\section{Drift cancellation by A--B--A mode reversal}

A ring gyroscope vibrates in two modes of equal shape, turned against each other by $45^\circ$. Either mode can be driven while the other senses the rotation. Exchanging the two roles reverses the rate error that damping anisotropy causes. Three measuring windows in the order A--B--A, weighted $1/4$, $1/2$, $1/4$, then remove both a constant error and one that drifts linearly in time.

\subsection{Coriolis coupling of the ring modes}

Consider a thin ring of centreline radius $R$, density $\rho$ and cross-section $A$. It turns about its axis at the constant rate $\Omega$, positive in the direction of increasing angle $\theta$. In the frame that turns with the ring, let $w$ be the outward radial and $v$ the tangential displacement. Vibrations are small, and the centreline is inextensible, so that $\partial v/\partial\theta+w=0$. The two modes with two wavelengths around the circumference are then
\begin{equation}
w=x\cos2\theta+y\sin2\theta,\qquad
v=-\tfrac12x\sin2\theta+\tfrac12y\cos2\theta .
\label{eq:modes}
\end{equation}

The inertial velocity has the radial component $\dot w-\Omega v$ and the tangential component $\dot v+\Omega(R+w)$. The kinetic energy is therefore
\begin{equation}
\begin{split}
T=\rho AR\int_0^{2\pi}\Big\{&\tfrac12(\dot w^2+\dot v^2)+\Omega(w\dot v-v\dot w)\\
&+\Omega R\dot v+\tfrac12\Omega^2\big[v^2+(R+w)^2\big]\Big\}\,d\theta .
\end{split}
\end{equation}
For constant $\Omega$ the term $\Omega R\dot v$ is a total time derivative and gives no force. The term in $\Omega^2$ contains no velocities, so its forces depend on displacement and can be counted with the elastic forces. Inserting \eqref{eq:modes} in the first two terms gives
\begin{equation}
\int_0^{2\pi}(\dot w^2+\dot v^2)\,d\theta=\tfrac{5\pi}{4}(\dot x^2+\dot y^2),\qquad
\int_0^{2\pi}(w\dot v-v\dot w)\,d\theta=\pi(x\dot y-y\dot x).
\end{equation}
With the modal mass $M=\tfrac54\pi\rho AR$ and $\gamma=4/5$, the part of the Lagrangian that contains velocities is
\begin{equation}
L_v=\tfrac12M(\dot x^2+\dot y^2)+\gamma M\Omega(x\dot y-y\dot x).
\end{equation}

Let the elastic and centrifugal forces have a symmetric stiffness matrix with elements $k_{ij}$. Let the damping forces follow from the dissipation function $\tfrac12\sum_{ij}c_{ij}\dot q_i\dot q_j$ with $q_1=x$, $q_2=y$, which makes $c_{21}=c_{12}$. The Lagrange equations with control forces $f_x$ and $f_y$ are
\begin{align}
M\ddot x+c_{11}\dot x+c_{12}\dot y+k_{11}x+k_{12}y-2\gamma M\Omega\dot y&=f_x,\label{eq:x}\\
M\ddot y+c_{12}\dot x+c_{22}\dot y+k_{12}x+k_{22}y+2\gamma M\Omega\dot x&=f_y.\label{eq:y}
\end{align}
The Coriolis coupling is antisymmetric, while the damping coupling is symmetric. This difference in symmetry produces the reversal.

\subsection{Why the bias changes sign}

In configuration A the mode $x$ is driven at constant amplitude, $x=X\cos\omega t$, and feedback holds $y=0$. Equation \eqref{eq:y} gives the force that the feedback must supply:
\begin{equation}
f_y=(c_{12}+2\gamma M\Omega)\dot x+k_{12}x .
\end{equation}
Multiply by $\dot x$ and average over one vibration period, written $\langle\cdot\rangle$. The stiffness term drops out because $\langle x\dot x\rangle=0$. The damping is treated as constant within one period. The rate reading is defined as
\begin{equation}
y_A=\frac{\langle f_y\dot x\rangle}{2\gamma M\langle\dot x^2\rangle}
=\Omega+b,\qquad b=\frac{c_{12}}{2\gamma M}.
\label{eq:A}
\end{equation}

In configuration B the mode $y$ is driven and feedback holds $x=0$. Equation \eqref{eq:x} now gives $f_x=(c_{12}-2\gamma M\Omega)\dot y+k_{12}y$. The reading is defined with a minus sign, so that the rate again enters positively:
\begin{equation}
y_B=-\frac{\langle f_x\dot y\rangle}{2\gamma M\langle\dot y^2\rangle}
=\Omega-b .
\label{eq:B}
\end{equation}
The same $b$ occurs in both readings with opposite sign. This assumes that forces and velocities are measured with correct gain and phase in both configurations.

The bias can be expressed by the damping anisotropy. Let the principal damping coefficients be $c_1$ and $c_2$, and let an antinode of the mode with coefficient $c_1$ lie at the angle $\theta_d$. A vibration $q\cos2(\theta-\theta_d)$ has the coordinates $x=q\cos2\theta_d$ and $y=q\sin2\theta_d$. The principal axes in the $(x,y)$ plane are thus turned by $2\theta_d$, and
\begin{equation}
c_{12}=(c_1-c_2)\sin2\theta_d\cos2\theta_d=\tfrac12(c_1-c_2)\sin4\theta_d .
\end{equation}
With $\Delta\Gamma=(c_1-c_2)/M$ and $\gamma=4/5$, equation \eqref{eq:A} becomes
\begin{equation}
b=\tfrac{5}{16}\,\Delta\Gamma\,\sin4\theta_d .
\label{eq:bias}
\end{equation}

\subsection{The three weights}

Let three windows of equal length $D$ be centred at $t=-P,0,P$, with $P\ge D$. Contiguous dwells have $P=D$. A larger $P$ leaves time for the vibration to settle after each exchange. The configurations are A, B, A. Define the window mean of the bias,
\begin{equation}
\bar b(t)=\frac1D\int_{t-D/2}^{t+D/2}b(t')\,dt' .
\end{equation}
Without noise, the mean readings in the three windows are
\begin{equation}
Y_{-1}=\Omega+\bar b(-P),\qquad Y_0=\Omega-\bar b(0),\qquad Y_1=\Omega+\bar b(P).
\end{equation}

Seek an estimate $\hat\Omega=w_{-1}Y_{-1}+w_0Y_0+w_1Y_1$ that returns $\Omega$ for every linear bias $b=b_0+b_1t$. The window mean of this bias is $b_0+b_1t$ at the window centre $t$, since the deviation from the centre averages to zero. The coefficients of $\Omega$, $b_0$ and $b_1P$ in $\hat\Omega$ must be $1$, $0$ and $0$:
\begin{equation}
\begin{aligned}
w_{-1}+w_0+w_1&=1,\\
w_{-1}-w_0+w_1&=0,\\
-w_{-1}+w_1&=0.
\end{aligned}
\label{eq:conditions}
\end{equation}
Subtracting the second condition from the first gives $w_0=1/2$. The third gives $w_{-1}=w_1$, and the first then gives $w_{-1}=w_1=1/4$. The solution is unique:
\begin{equation}
\boxed{\;\hat\Omega=\tfrac14Y_{-1}+\tfrac12Y_0+\tfrac14Y_1\;}
\label{eq:result}
\end{equation}

The sign reversal is essential. An offset $e$ that enters all three readings with the same sign adds $e(w_{-1}+w_0+w_1)=e$ to the estimate and is not removed.

\subsection{The price in white noise}

Add to the rate reading a zero-mean white noise $n(t)$ with the same strength in both configurations, $\mathrm{E}[n(t)n(t')]=S\,\delta(t-t')$. Here E denotes the expectation value. The mean of $n$ over one window has the variance
\begin{equation}
\frac1{D^2}\iint S\,\delta(t-t')\,dt\,dt'=\frac SD ,
\end{equation}
and the means over different windows are uncorrelated because the windows do not overlap. Hence
\begin{equation}
\operatorname{Var}\hat\Omega=\frac SD\left(\frac1{16}+\frac14+\frac1{16}\right)=\frac{3S}{8D}.
\end{equation}
The plain average $(Y_{-1}+Y_0+Y_1)/3$ has the variance $3\cdot\tfrac19\,S/D=S/(3D)$. The ratio is
\begin{equation}
\frac{\operatorname{Var}\hat\Omega}{\operatorname{Var}\big[(Y_{-1}+Y_0+Y_1)/3\big]}=\frac{3/8}{1/3}=\frac98 .
\end{equation}
The standard deviation grows by the factor $\sqrt{9/8}$, which is 1.061. Since the variance is proportional to $1/D$, windows longer by the factor $9/8$ restore the variance of the plain average.

The increase can be traced to the unequal weights. For any weights with sum 1,
\begin{equation}
\sum_jw_j^2=\frac13+\sum_j\left(w_j-\frac13\right)^2 .
\end{equation}
Equal weights therefore give the smallest variance. The weights in \eqref{eq:result} add $1/24$ to the sum, which raises it from $1/3$ to $3/8$.

\subsection{What a curved drift leaves behind}

For a general bias, \eqref{eq:result} gives the error
\begin{equation}
\varepsilon=\hat\Omega-\Omega=\tfrac14\left[\bar b(-P)-2\bar b(0)+\bar b(P)\right].
\label{eq:error}
\end{equation}
Let $b$ be twice continuously differentiable. Taylor's theorem with integral remainder reads
\begin{equation}
\bar b(\pm P)=\bar b(0)\pm P\,\dot{\bar b}(0)+\int_0^P(P-s)\,\ddot{\bar b}(\pm s)\,ds .
\end{equation}
Adding the two versions removes the first derivative, and \eqref{eq:error} becomes
\begin{equation}
\varepsilon=\frac14\int_0^P(P-s)\left[\ddot{\bar b}(s)+\ddot{\bar b}(-s)\right]ds .
\end{equation}
The function $\ddot{\bar b}$ is the window mean of $\ddot b$. If $m_1\le\ddot b\le m_2$ from the start of the first window to the end of the last, the same bounds hold for $\ddot{\bar b}$. Because $\int_0^P2(P-s)\,ds=P^2$,
\begin{equation}
\tfrac14m_1P^2\le\varepsilon\le\tfrac14m_2P^2 .
\label{eq:bounds}
\end{equation}
For a quadratic drift $\ddot b$ is constant, and the error equals $\ddot b\,P^2/4$.

\subsection{Illustration: a nickel ring in a temperature ramp}

A nickel ring is held by nickel spokes on a central post and expands freely. Fixed electrodes surround it at a common gap. Let $\Theta$ be the temperature measured from its value at $t=0$, which is 293 K, and let the ring and its substrate follow the ramp $\Theta=rt$ uniformly.

The model assigns all damping to the pressure of incompressible gas films in the gap, with constant viscosity and fixed film outlines. The Reynolds equation then makes each damping coefficient proportional to $g^{-3}$, where $g$ is the gap. Unequal film outlines supply the anisotropy, so the principal damping directions stay fixed. The modal mass also stays fixed, since it is $5/8$ of the ring's mass $2\pi\rho AR$.

Let $R_o$ be the outer radius of the ring and $g_0$ the gap at $\Theta=0$. With expansion coefficients $\alpha$ of nickel and $\alpha_s$ of the substrate, both held constant,
\begin{equation}
g=(R_o+g_0)(1+\alpha_s\Theta)-R_o(1+\alpha\Theta)=g_0(1-\kappa\Theta),
\end{equation}
\begin{equation}
\kappa=\frac{(\alpha-\alpha_s)R_o}{g_0}-\alpha_s .
\end{equation}
Let $b_0$ be the bias \eqref{eq:bias} at $\Theta=0$. The bias during the ramp is
\begin{equation}
b(t)=b_0\,(1-\kappa rt)^{-3}.
\end{equation}
A linear temperature ramp thus produces a bias that is not exactly linear in time.

Put $p=\kappa rP$, $u=\kappa rD$ and $a_j=1-jp$ for $j=-1,0,1$. Integration over window $j$ gives
\begin{equation}
\bar b(jP)=\frac{b_0}{2u}\left[\frac1{(a_j-u/2)^2}-\frac1{(a_j+u/2)^2}\right]
=\frac{b_0\,a_j}{(a_j^2-u^2/4)^2}.
\label{eq:window}
\end{equation}
The second derivative is $\ddot b=12\,b_0(\kappa r)^2(1-\kappa rt)^{-5}$. At fixed $D/P$, the leading term of the error for small $p$ is therefore $\varepsilon\simeq3b_0p^2$.

The compiled expansion coefficient of nickel is 13.4 ppm/K at 293 K (Kaye and Laby Online). The other parameters are assumed:
\begin{itemize}
\item outer radius $R_o$ of 1 mm, gap $g_0$ of 5 $\mu$m and substrate expansion $\alpha_s$ of 3 ppm/K;
\item damping difference $\Delta\Gamma$ of 0.1 s$^{-1}$ at $\Theta=0$ and damping angle $\theta_d$ of 5$^\circ$;
\item noise strength $\sqrt S$ of 40 $\mu$rad\,s$^{-1/2}$.
\end{itemize}
The ramp is 0.05 K/s, the windows last 60 s, and their centres are 70 s apart. The true rate is 20 mrad/s.

These values give $\kappa$ as 2.08 $\times\,10^{-3}$ K$^{-1}$ and $b_0$ as 10.7 mrad/s. Equation \eqref{eq:window} yields the noise-free readings
\begin{itemize}
\item $Y_{-1}$: 30.4586 mrad/s (configuration A),
\item $Y_0$: 9.3117 mrad/s (configuration B),
\item $Y_1$: 30.9249 mrad/s (configuration A).
\end{itemize}
The weighted sum \eqref{eq:result} is 20.0017 mrad/s. The following table compares three ways of combining the same readings. Errors and standard deviations are in $\mu$rad/s.

\begin{center}
\begin{tabular}{lrr}
\hline
Combination & Bias error & Noise \\
\hline
$(Y_{-1}+Y_0+Y_1)/3$ & 3565.04 & 2.98 \\
$(Y_{-1}+Y_0)/2$ & -114.88 & 3.65 \\
$(Y_{-1}+2Y_0+Y_1)/4$ & 1.69 & 3.16 \\
\hline
\end{tabular}
\end{center}

The plain average retains about one third of the bias, since two windows add it and one subtracts it. The pair A--B removes the constant part but keeps half of the change between its windows. The A--B--A combination removes that change as well. Its remaining error comes from the curvature of $b(t)$, lies within the bounds \eqref{eq:bounds}, and is smaller than the standard deviation of the noise in this model.

The bias error of the A--B--A combination grows nearly as the square of the ramp rate and that of the pair A--B nearly in proportion to it, while the plain average keeps an almost constant error. The magnitudes of the three errors are plotted against $r$ for windows of 60 s with centres 70 s apart and the other parameters as above. The A--B--A error reaches the standard deviation of its noise at a ramp of about 0.068 K/s.

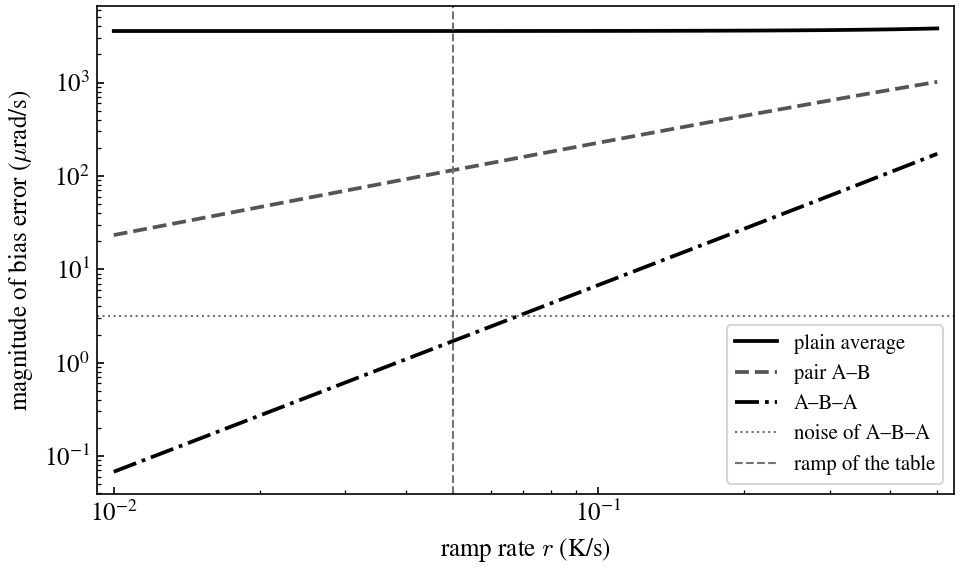

